## Threshold shift from buffer traps: dropping the ideal substrate

Electrons of sheet density $n_t$, trapped at depth $z$ below the channel in an insulating buffer of thickness $H$ on a grounded, ideally conducting substrate, shift the threshold voltage by

$$\Delta V_0=\frac{q n_t d}{\varepsilon_b}\left(1-\frac{z}{H}\right).\tag{1}$$

Here $q>0$ is the elementary charge, and $d$ and $\varepsilon_b$ are the thickness and absolute permittivity of the barrier. An ideal conductor takes up charge with no change of its surface potential. We locate this assumption in the derivation and replace it by the screening law of a doped semiconductor.

### Where the assumption enters

Let $y$ be the depth, with the gate at $y=-d$, the channel at $y=0$, the trapped sheet at $y=z$ and the substrate surface at $y=H$, where $0<z<H$. The layers and the trapped sheet are laterally uniform. The buffer has a uniform permittivity $\varepsilon_c$ and no mobile charge, and the trap occupation stays fixed while the threshold is measured. Source, drain and the back of the substrate are grounded.

The channel is a sheet whose electron density is set by the potential at $y=0$, and threshold is defined by a fixed value of that density. We compare two states at threshold, one with the trapped electrons and one without, and write $\phi(y)$ for the difference of their potentials. Polarisation charges, band offsets and the gate work function are the same in both states and cancel. The threshold criterion gives $\phi(0)=0$ with no change in channel charge, and $\phi(-d)=\Delta V_T$. The change of the substrate surface potential, $\psi=\phi(H)$, is left open.

Put $\sigma=qn_t$, so that the trapped charge per area is $-\sigma$. By Gauss's law the change in displacement, counted positive downward, has one value $D=\varepsilon_b\Delta V_T/d$ from the gate to the trapped sheet, and the value $D-\sigma$ below it. The substrate therefore gains the charge per area

$$Q_s=\sigma-D.\tag{2}$$

Integrating the field from the channel to the substrate gives

$$\psi=-\frac{Dz+(D-\sigma)(H-z)}{\varepsilon_c}=\frac{Q_sH-\sigma z}{\varepsilon_c}.\tag{3}$$

Solving the first equality for $D$ and multiplying by $d/\varepsilon_b$,

$$\Delta V_T=\Delta V_0+\delta V,\qquad \delta V=-\frac{\varepsilon_c d}{\varepsilon_b H}\,\psi.\tag{4}$$

The ideal conductor enters at this point, as the condition $\psi=0$. It yields Eq. (1) and assigns the charge $Q_s=\sigma z/H$ to the substrate.

### Sign and upper bound

Suppose instead that $Q_s$ is a non-increasing function of $\psi$ that vanishes at $\psi=0$. A positive $\psi$ would imply $Q_s\le0$, for which Eq. (3) gives a negative $\psi$, a contradiction. Hence $\psi\le0$ and $Q_s\ge0$. Equation (4) then gives $\delta V\ge0$, while Eq. (2) gives $D\le\sigma$. Together,

$$0\le\frac{\delta V}{\Delta V_0}\le\frac{z}{H-z}.\tag{5}$$

Incomplete screening thus increases the threshold shift. The upper limit corresponds to a substrate that takes up no charge, which leaves the gate to balance the whole trapped sheet.

### Screening by a doped substrate

Take a semi-infinite semiconductor of permittivity $\varepsilon_s$ with fully ionised dopants of uniform density $N$. Its majority carriers obey Boltzmann statistics and are in equilibrium at temperature $T$. The model contains no minority carriers and no interface states, and its bands are flat in the threshold state without trapped electrons.

Define $v=-q\phi/k_BT$, and let $\kappa=+1$ for n-type and $\kappa=-1$ for p-type doping. The space charge density is $\kappa qN(1-e^{-\kappa v})$, so positive $v$ depletes an n-type substrate and accumulates holes in a p-type one. Poisson's equation becomes

$$L_D^2\,\frac{d^2v}{dy^2}=\kappa\left(1-e^{-\kappa v}\right),\qquad L_D=\sqrt{\frac{\varepsilon_s k_BT}{q^2N}},$$

where $L_D$ is the Debye length. Multiply by $dv/dy$ and integrate from the bulk, where $v$ and its slope vanish, to the surface, where $v=u=-q\psi/k_BT\ge0$. Gauss's law converts the surface slope into charge:

$$Q_s=qNL_D\,g(u),\qquad g(u)=\sqrt{2\left(e^{-\kappa u}-1+\kappa u\right)}.\tag{6}$$

Inserting this in Eq. (3) leaves one equation for $u$,

$$g(u)+\frac{\lambda}{H}\,u=s,\qquad \lambda=\frac{\varepsilon_c}{\varepsilon_s}L_D,\qquad s=\frac{n_t z}{NL_DH}.\tag{7}$$

The left side rises monotonically from zero without bound, so the root is unique. The parameter $s$ is the charge that an ideal substrate would take up, in units of $qNL_D$. By Eq. (4), the root fixes the correction:

$$\delta V=\frac{\varepsilon_c d}{\varepsilon_bH}\,\frac{k_BT}{q}\,u.\tag{8}$$

### The first correction

For small $u$, Eq. (6) gives $g=u-\kappa u^2/6+O(u^3)$. With $r=\lambda/H$, the root of Eq. (7) is

$$u=\frac{s}{1+r}+\frac{\kappa s^2}{6(1+r)^3}+O(s^3).\tag{9}$$

Keeping the first term in Eq. (8) and adding $\Delta V_0$, we obtain for $s\ll1$

$$\Delta V_T=\frac{qn_td}{\varepsilon_b}\left(1-\frac{z}{H+\lambda}\right).\tag{10}$$

The substrate acts as an ideal conductor moved down by $\lambda$, the thickness of buffer material that has the same capacitance per area as one Debye length of the semiconductor. The first correction, denoted $\delta V_1$, has the relative size

$$\frac{\delta V_1}{\Delta V_0}=\frac{z}{H-z}\,\frac{\lambda}{H+\lambda}.\tag{11}$$

This is the bound of Eq. (5) multiplied by a screening factor smaller than one. It is independent of $n_t$ and of the doping type.

The doping type enters with the second term of Eq. (9), which changes $\delta V_1$ by the fraction $\kappa s/[6(1+r)^2]$. The direction of this change persists at larger $s$. For $u>0$ we have $e^{-u}-1+u<u^2/2<e^u-1-u$, so $g<u$ in depletion and $g>u$ in accumulation. Equation (7) then places the n-type correction above $\delta V_1$ and the p-type correction below it.

### Size for an AlGaN barrier on silicon

Take an AlGaN barrier with $d$ = 20 nm, and $n_t$ = 10¹² cm⁻² at $z$ = 0.2 µm in a buffer with $H$ = 4 µm, at $T$ = 300 K. For silicon we use the compiled static dielectric constant 11.7 (Ioffe Institute). The relative permittivities of barrier and buffer are assumed to be 9 and 10, and the substrate doping is assumed to be 10¹⁷, 10¹⁶ or 10¹⁵ cm⁻³. The results are those of this model.

Equation (1) gives $\Delta V_0$ = 382 mV. Equation (5) limits the correction to 20.1 mV, or 5.26 % of the shift, whatever the doping.

At $N$ = 10¹⁷ cm⁻³ the Debye length is 12.9 nm and $\lambda$ = 11.1 nm. The screening factor in Eq. (11) is 0.00275, so the first correction is 0.0554 mV, or 0.0145 % of the shift. With $s$ = 0.387, the second term of Eq. (9) changes this correction by ±6.4 %. The table compares Eq. (11) with Eq. (8) evaluated at the numerical root of Eq. (7).

| $N$ (cm⁻³) | $L_D$ (nm) | $s$ | $\delta V_1$ (mV) | $\delta V$, n-type (mV) | $\delta V$, p-type (mV) |
|---|---|---|---|---|---|
| 10¹⁷ | 12.9 | 0.387 | 0.0554 | 0.0592 | 0.0521 |
| 10¹⁶ | 40.9 | 1.22 | 0.174 | 0.217 | 0.145 |
| 10¹⁵ | 129 | 3.87 | 0.541 | 1.10 | 0.339 |

In the last two rows $s$ exceeds one, so the premise of Eq. (10) is not met and the root of Eq. (7) is required. The largest correction in the table belongs to the most lightly doped n-type substrate and is 2.04 times the linear value. A trap density inferred from that shift with Eq. (1) would be too high by 0.29 %.

Solving Eq. (7) at each doping, with the same layers, $n_t$ = 10¹² cm⁻² and $T$ = 300 K, gives the n-type and p-type corrections plotted against $N$. At high doping both approach $\delta V_1$; as $N$ falls through 1.5 × 10¹⁶ cm⁻³, where $s=1$, the n-type curve rises increasingly above it and the p-type curve lies increasingly below it. Over the range shown, both stay far under the bound of 20.1 mV set by Eq. (5).

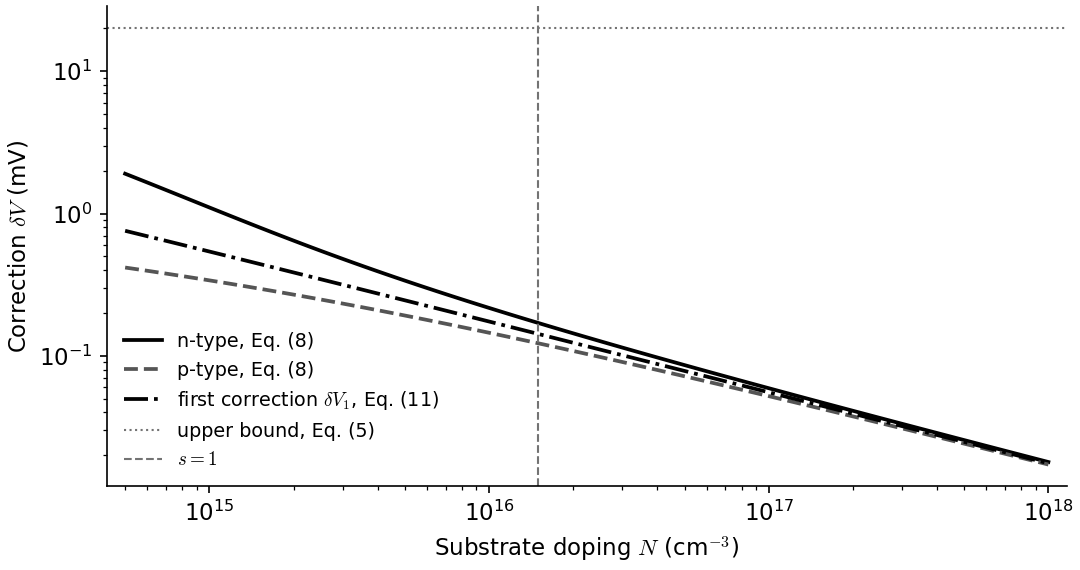

Finally, let the traps empty as $n_t\propto e^{-t/\tau}$ while the substrate stays in equilibrium. Equation (10) is linear in $n_t$, so the first correction changes the amplitude of the threshold transient and preserves its time constant. The second term of Eq. (9) is quadratic in $n_t$ and adds a component proportional to $e^{-2t/\tau}$, although there is a single emission rate. At $N$ = 10¹⁷ cm⁻³ its initial magnitude is 0.0036 mV, a fraction 9.3 × 10⁻⁶ of $\Delta V_0$.

Note: the calculation block follows.